# Breakdown voltage of a cylindrical junction edge

## Statement

A one-sided p⁺n junction with a flat bottom ends laterally in a cylindrical edge of radius $r_j$. Electrons and holes ionise at the same rate per unit length, $\alpha=AE^7$, where $E$ is the magnitude of the electric field and $A$ is a constant. A parallel-plane junction with the same doping breaks down at the voltage $BV_{\rm plane}$, where its depletion width is $W$. Define

$$h=\frac{r_j}{W},\qquad e=\left(\frac{3}{4h}\right)^{1/7}. \tag{1}$$

For $h\ll1$ the breakdown voltage $BV_{\rm cyl}$ of the edge is given by

$$\frac{BV_{\rm cyl}}{BV_{\rm plane}}\simeq\frac12\left(h^2+2he\right)\ln\!\left(1+\frac{2e}{h}\right)-he. \tag{2}$$

In this limit $e$ is the peak field of the edge at its breakdown divided by the peak field of the plane junction at its breakdown. The letter $e$ has this meaning throughout, and the elementary charge is written $q$.

The sign $\simeq$ has the following precise content. Let $BV_0$ be $BV_{\rm plane}$ times the right side of (2). Then

$$BV_0<BV_{\rm cyl}<BV_0\,(1-\delta)^{-2/7},\qquad \delta=\frac{7h}{4e}=\frac74\left(\frac43\right)^{1/7}h^{8/7}. \tag{3}$$

The lower bound holds for every $h$, and the upper bound for $\delta<1$. In addition, $BV_{\rm cyl}<BV_{\rm plane}$ for every finite $h$: the edge breaks down before the flat part.

## Premises and conventions

1. **Junction.** The junction is abrupt, and the potential drop inside the p⁺ region is set to zero. The n-type drift layer has a uniform density $N$ of ionised donors and a constant scalar permittivity $\varepsilon$.
2. **Depletion layer.** The charge density is $qN$ inside the depletion layer and zero in the neutral material beyond it, where the field vanishes. The space charge of moving carriers is omitted. The drift layer extends at least a distance $W$ from the junction, so that there is no punch-through.
3. **Geometry.** The edge is straight along its length and is modelled as a sector of a full cylindrical junction. The potential depends on the distance $r$ from the axis alone. No electric flux crosses the side faces of the sector, so the model contains no surface charge, no field plate and no coupling between the edge and the flat part.
4. **Ionisation.** The rate $\alpha=AE^7$ is set by the local field. It is the same for both carrier types and for all field directions. The currents are stationary, and impact ionisation is the sole process that changes the number of carriers inside the depletion layer.
5. **Breakdown.** Breakdown is the divergence of the current multiplication factor.

The voltage $V$ is the total potential drop across the depletion layer, that is, the reverse bias plus the built-in voltage. All breakdown voltages are values of $V$. The field points from the n side to the p⁺ side, so its component along the outward coordinate is $-E$, and the potential rises outward at the rate $E$. The doping enters through the abbreviation

$$g=\frac{qN}{\varepsilon}.$$

## Derivation

### Step 1. The breakdown condition

Let $r$ run along a field line from the p⁺ boundary $r_1$ to the outer boundary $r_2$ of the depletion layer. Let $I_n(r)$ and $I_p(r)$ be the magnitudes of the electron and hole currents through the whole equipotential surface at $r$. Electrons move outward and holes inward, so the two electric currents have the same direction. In the stationary state their sum $I=I_n+I_p$ does not depend on $r$.

Each carrier that crosses a shell of thickness $dr$ creates on average $\alpha\,dr$ pairs, and the new electrons join the outward stream. Hence

$$\frac{dI_n}{dr}=\alpha\,(I_n+I_p)=\alpha I .$$

The area of the shell does not appear, because the equation is written for currents and not for current densities. It therefore holds for the plane and for the cylinder alike.

Let an electron current $I_{n0}$ enter at $r_1$ and a hole current $I_{p0}$ enter at $r_2$. Integration gives $I_n(r_2)=I_{n0}+I\int\alpha\,dr$. Adding $I_{p0}$ gives the total current $I$ on the left, and solving for it yields the multiplication factor

$$M=\frac{I}{I_{n0}+I_{p0}}=\frac{1}{1-\int_{r_1}^{r_2}\alpha\,dr}.$$

By premises 4 and 5, breakdown occurs when

$$\int_{r_1}^{r_2}AE^7\,dr=1. \tag{4}$$

### Step 2. The parallel-plane junction

Let $z$ be the distance from the flat junction. Gauss's law reads $dE/dz=-g$, and the field vanishes at the end of the depletion layer. At breakdown, therefore, $E=g(W-z)$, with the peak value $E_p=gW$ at the junction. Condition (4) becomes

$$A g^7\int_0^W(W-z)^7\,dz=\frac{AE_p^7W}{8}=1. \tag{5}$$

The voltage is the area under the triangular field profile. With $W$ taken from (5),

$$W=\left(\frac{8}{Ag^7}\right)^{1/8},\qquad BV_{\rm plane}=\frac{gW^2}{2}=\frac12\left(\frac8A\right)^{1/4}g^{-3/4}. \tag{6}$$

These values of $W$, $E_p$ and $BV_{\rm plane}$ serve below as the units of length, field and voltage.

### Step 3. Field and voltage of the cylindrical edge

Let the depletion layer fill the region $r_j<r<r_d$. For the radial field component $-E$, Gauss's law is

$$\frac1r\frac{d(rE)}{dr}=-g. \tag{7}$$

Multiplying by $r$ and integrating from $r$ to $r_d$, where $E=0$, gives

$$E(r)=\frac g2\,\frac{r_d^2-r^2}{r}. \tag{8}$$

This function decreases with $r$, so the peak field lies at the junction:

$$E_m=\frac g2\,\frac{r_d^2-r_j^2}{r_j}. \tag{9}$$

The voltage is the integral of (8) across the layer:

$$V=\frac g2\left[r_d^2\ln\frac{r_d}{r_j}-\frac{r_d^2-r_j^2}{2}\right]. \tag{10}$$

The radius $r_d$ is now eliminated in favour of the reduced peak field $y=E_m/E_p$. Inserting $E_m=ygW$ and $r_j=hW$ in (9) gives

$$\frac{r_d^2}{W^2}=h^2+2hy,\qquad \frac{r_d^2}{r_j^2}=1+s,\qquad s=\frac{2y}{h}. \tag{11}$$

Divide (10) by $BV_{\rm plane}=gW^2/2$ and use $\ln(r_d/r_j)=\tfrac12\ln(1+s)$. The result is

$$\frac{V}{BV_{\rm plane}}=v(h,y)=\frac12\left(h^2+2hy\right)\ln\!\left(1+\frac{2y}{h}\right)-hy. \tag{12}$$

An equivalent form is

$$v=\frac{h^2}{2}f(s),\qquad f(s)=(1+s)\ln(1+s)-s=\int_0^s\ln(1+t)\,dt. \tag{13}$$

The integrand is positive, so $v$ increases strictly with $y$ at fixed $h$. Equations (12) and (13) follow from electrostatics alone and hold at any bias. It remains to find the value of $y$ at which the edge breaks down.

### Step 4. The ionisation integral of the edge

Put $x=r/r_j$. Dividing (8) by (9) and using (11) gives

$$E=\frac{E_m}{x}\left(1-\frac{x^2-1}{s}\right),\qquad 1\le x\le\sqrt{1+s}. \tag{14}$$

The ionisation integral in (4) is then $AE_m^7r_jJ(s)$, with

$$J(s)=\int_1^{\sqrt{1+s}}\frac{1}{x^7}\left(1-\frac{x^2-1}{s}\right)^7dx. \tag{15}$$

By (5), $AE_m^7r_j=AE_p^7W\,hy^7=8hy^7$. The constant $A$ thus drops out, and the breakdown condition is

$$8h\,y^7\,J\!\left(\frac{2y}{h}\right)=1. \tag{16}$$

Both the integrand and the range of (15) grow with $s$. The left side of (16) therefore rises continuously and strictly from zero to infinity as $y$ increases, and the equation has a single positive root $e_*$. Under the five premises,

$$\frac{BV_{\rm cyl}}{BV_{\rm plane}}=v(h,e_*), \tag{17}$$

which is a function of $h$ alone.

### Step 5. The closed form for a sharp edge

For $s\to\infty$ at fixed $x$, the bracket in (14) tends to 1 and the field becomes $E_mr_j/r$. The integrand of (15) is bounded by the integrable function $x^{-7}$, so by dominated convergence

$$J\to\int_1^\infty x^{-7}\,dx=\frac16 .$$

With this value of $J$, condition (16) reads $\tfrac43hy^7=1$. Its root is

$$y=\left(\frac{3}{4h}\right)^{1/7}=e .$$

The corresponding value $s=2e/h$ is proportional to $h^{-8/7}$, so the limit of large $s$ is the limit of small $h$. Inserting $y=e$ in (12) gives formula (2).

The $1/r$ field has been used in the ionisation integral, while the voltage has been computed from the full field (8). The two integrals differ in their range. In the $1/r$ field, the region between $r_j$ and $xr_j$ supplies the fraction $1-x^{-6}$ of the ionisation integral, which is thus concentrated within a few edge radii. The voltage integral of the same field grows as $\ln x$ without limit, and needs the donor charge in (8) to terminate it.

### Step 6. Bounds on the error

Write $u=(x^2-1)/s$. Within the range of (15), $0\le u\le1$, so the factor $(1-u)^7$ is at most 1 and $J<1/6$.

For a lower bound, Bernoulli's inequality gives $(1-u)^7\ge1-7u$ in the same range. Beyond that range $u>1$ and $1-7u$ is negative, so extending the integral of $x^{-7}(1-7u)$ to infinity lowers it further. Hence

$$J(s)>\int_1^\infty\frac{1}{x^7}\left[1-\frac{7(x^2-1)}{s}\right]dx=\frac16-\frac7s\left(\frac14-\frac16\right).$$

The two bounds together are

$$1-\frac{7}{2s}<6J(s)<1. \tag{18}$$

At breakdown $s=s_*=2e_*/h$, and (16) can be written as $e_*^7=e^7/[6J(s_*)]$. The right inequality of (18) gives $e_*>e$. It follows that $7/(2s_*)=7h/(4e_*)<\delta$, and the left inequality gives $6J(s_*)>1-\delta$. For $\delta<1$, therefore,

$$e<e_*<e\,(1-\delta)^{-1/7}. \tag{19}$$

Since $v$ increases with $y$, the inequality $e_*>e$ proves the lower bound in (3).

To transfer the upper bound from the field to the voltage, note that $\ln(1+t)$ is concave and lies above its chord between $t=0$ and $t=s$. The integral in (13) thus exceeds the area of the triangle under that chord: $f(s)>\tfrac12s\ln(1+s)$. At fixed $h$ this means

$$\frac{\partial\ln v}{\partial\ln y}=\frac{s\ln(1+s)}{f(s)}<2 .$$

Integration from $y=e$ to $y=e_*$ gives $v(h,e_*)/v(h,e)<(e_*/e)^2$. With (19), this proves the upper bound in (3).

The condition $\delta<1$ is equivalent to $h$ < 0.591. The upper bound also shows that $BV_{\rm cyl}$ exceeds $BV_0$ by less than 1 % whenever $h$ is below about 0.031.

### Step 7. The edge breaks down first

Equation (7) can be written as $-dE/dr=g+E/r$. The field is monotonic and can replace $r$ as the variable of integration. A field interval $dE$ occupies the length $w\,dE$, where

- for the cylinder at its breakdown, $w=w_c=1/(g+E/r)$ up to $E_m$, and $w_c=0$ above;
- for the plane at its breakdown, $w=w_p=1/g$ up to $E_p$, and $w_p=0$ above.

Both junctions satisfy (4), so

$$\int_0^\infty E^7\,(w_p-w_c)\,dE=0. \tag{20}$$

The difference $w_p-w_c$ is positive for $0<E<E_p$. For (20) to hold it must be negative somewhere, which requires $E_m>E_p$, that is, $e_*>1$. It is then negative between $E_p$ and $E_m$.

Each voltage equals $\int Ew\,dE$. Subtracting $E_p^{-6}$ times (20) from the difference of the two voltages gives

$$BV_{\rm plane}-BV_{\rm cyl}=\int_0^\infty E\left[1-\left(\frac{E}{E_p}\right)^6\right](w_p-w_c)\,dE .$$

The square bracket and $w_p-w_c$ both change from positive to negative at $E_p$. Their product is nowhere negative, and it is positive below $E_p$. Hence $BV_{\rm cyl}<BV_{\rm plane}$, which completes the proof of the statement.

## Consequences

**A blunt edge.** For small $s$, (13) gives $f\simeq s^2/2$, so $v(h,y)\to y^2$ as $h\to\infty$. Step 7 confines the ratio (17) between $v(h,1)$ and 1, and it therefore tends to 1: the plane junction is recovered. The closed form (2) does not have this limit. Since $\ln(1+t)<t$, it obeys $v(h,e)<e^2$, which tends to zero. Outside the range in which (3) gives the required accuracy, the breakdown voltage is to be found from (16) and (17).

**Dependence on doping.** From (1) and (5), the peak field used in the closed form is

$$E_0=eE_p=\left(\frac{6}{Ar_j}\right)^{1/7}. \tag{21}$$

It is fixed by the edge radius and does not contain $N$. In terms of this field, (13) becomes

$$BV_0=\frac{E_0r_j}{2}\left[\left(1+\frac1{s_0}\right)\ln(1+s_0)-1\right],\qquad s_0=\frac{2e}{h}=\frac{2\varepsilon E_0}{qNr_j}. \tag{22}$$

As $N$ is lowered at fixed $r_j$, $s_0$ grows as $1/N$ and $\delta=7/(2s_0)$ tends to zero. The edge voltage then approaches $\tfrac12E_0r_j(\ln s_0-1)$ and grows logarithmically in $1/N$, whereas by (6) the plane voltage grows as $N^{-3/4}$. The fraction of the plane voltage that an edge of fixed radius can hold therefore tends to zero with decreasing doping.

## Numerical illustration

Consider a model of a 4H-SiC diode with a parallel-plane breakdown voltage of 10 kV. The junction is 1 µm deep and ends in a quarter cylinder of that radius. The relative permittivity 10 and the donor density 2 × 10¹⁵ cm⁻³ are assumed parameters. The seventh-power law is also assumed, with $A$ chosen to reproduce the stated plane voltage. The results are those of this model, and not measured properties of 4H-SiC.

**Plane junction.** Equation (6) gives $W=\sqrt{2BV_{\rm plane}/g}$ = 74.3 µm, and the drift layer is taken to be at least this thick. The peak field is $E_p=gW$ = 2.69 MV/cm. Equation (5) then fixes $A$ = 1.05 × 10⁻⁴² cm⁶/V⁷.

**Edge.** The reduced radius is $h$ = 0.0135, which gives $s_0$ = 264 and $\delta$ = 0.0133. The table compares the closed form with the result of solving (16) numerically.

| Quantity at breakdown | Closed form, $y=e$ | Root of (16), $y=e_*$ |
|---|---|---|
| Reduced peak field $y$ | 1.776 | 1.779 |
| Peak field $yE_p$ (MV/cm) | 4.778 | 4.787 |
| Depletion radius $r_d$ (µm) | 16.28 | 16.30 |
| Voltage ratio $v(h,y)$ | 0.1099 | 0.1102 |
| Breakdown voltage (V) | 1099.3 | 1101.8 |

The numerical solution lies 0.23 % above the closed form. It is below the upper bound (3), which is 1103.5 V.

**Built-in voltage.** The energy $qV_{\rm bi}$ is the difference between the Fermi levels of the two neutral regions, each measured from its own valence band edge. If both levels lie within the gap, $qV_{\rm bi}$ is smaller than the band gap, for which the compiled value for 4H-SiC is 3.26 eV (Deguchi 2016). The applied reverse bias at breakdown is then lower than $BV_{\rm cyl}$ by less than 0.30 %.

**Field crowding.** At the voltage $BV_{\rm cyl}$ the flat part of the junction has the peak field $\sqrt{2g\,BV_{\rm cyl}}$ = 0.893 MV/cm. The peak field at the edge is 5.36 times as large. The model diode therefore breaks down at its edge at 1.10 kV, which is 11.0 % of the 10 kV that its drift layer holds in plane geometry.

The edge radius $r_j$ is varied in the figure, while the doping and the ionisation law are held fixed, so that $BV_{\rm plane}$ = 10 kV and $W$ = 74.3 µm throughout. For radii below about 2.3 µm, the voltage $BV_{\rm cyl}$ obtained from (16) exceeds the closed form $BV_0$ by less than 1 %. For blunter edges the curves separate: $BV_{\rm cyl}$ approaches $BV_{\rm plane}$ from below, whereas $BV_0$, outside its range of validity, passes through a maximum and falls.

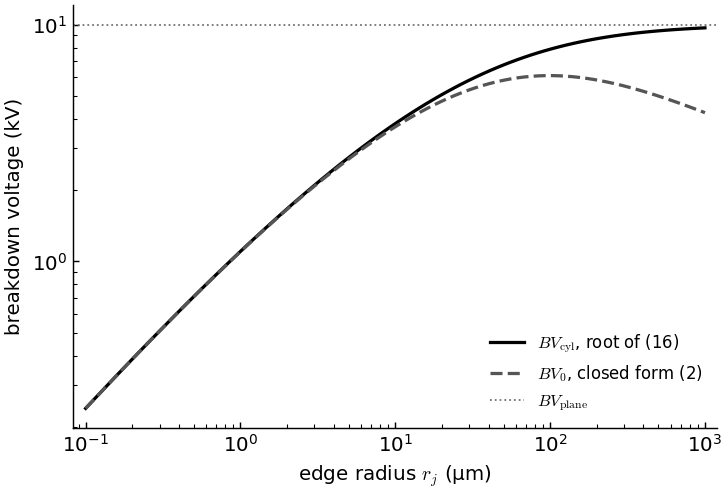

